The beta-separation method estimates a laser's linewidth from its frequency noise: keep the slow noise, discard the fast, and convert the area kept into a Gaussian width. Here it is tested on a model laser with flicker noise, $S(f)=k/f$, where $k=0.1\ \mathrm{MHz^2}$. Noise is counted from $1/T$, with $T$ the observation time, up to the frequency on the horizontal axis. Blue points are widths computed numerically from the same noise.

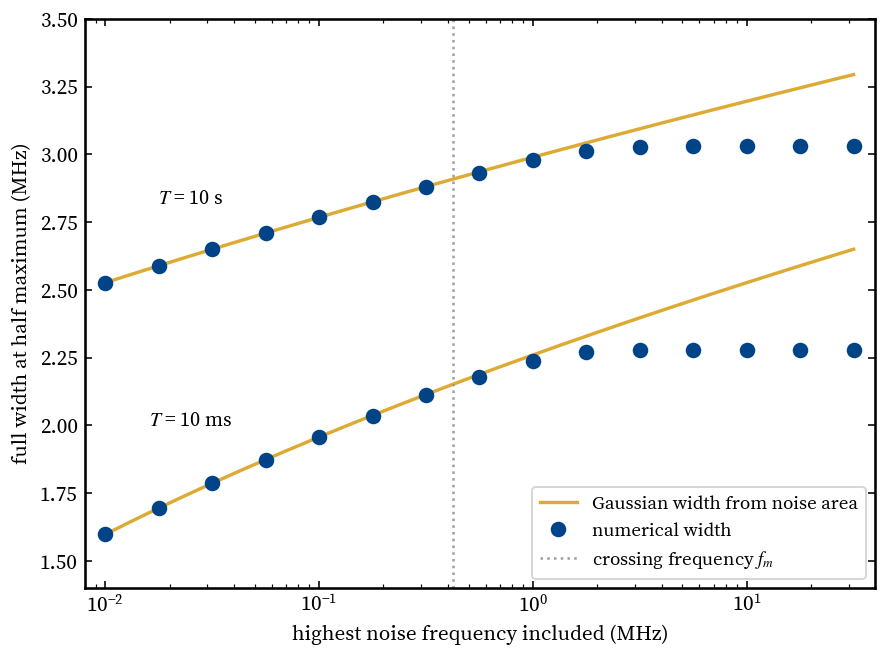

**Start at the right edge.** The yellow curves still climb, but the points are flat. Fast excursions reverse before they build up much phase, so they add area but almost no width.

**Read the method's answer** where the dotted line cuts a yellow curve. The points there still follow the curve, so the Gaussian conversion is sound; what is missing is the width added further right.

**Test the cut.** Follow the lower plateau left until it meets its yellow curve. That cut would have given the full width. It lies nearly three times above $f_m$, yet moving there raises the estimate by only about 6%, because the area grows logarithmically.

**Change $T$.** Compare the two rows: a thousandfold longer observation lifts the whole curve by admitting slower noise, but leaves $f_m$ in place. $T$ sets where counting starts; $k$ sets where it stops.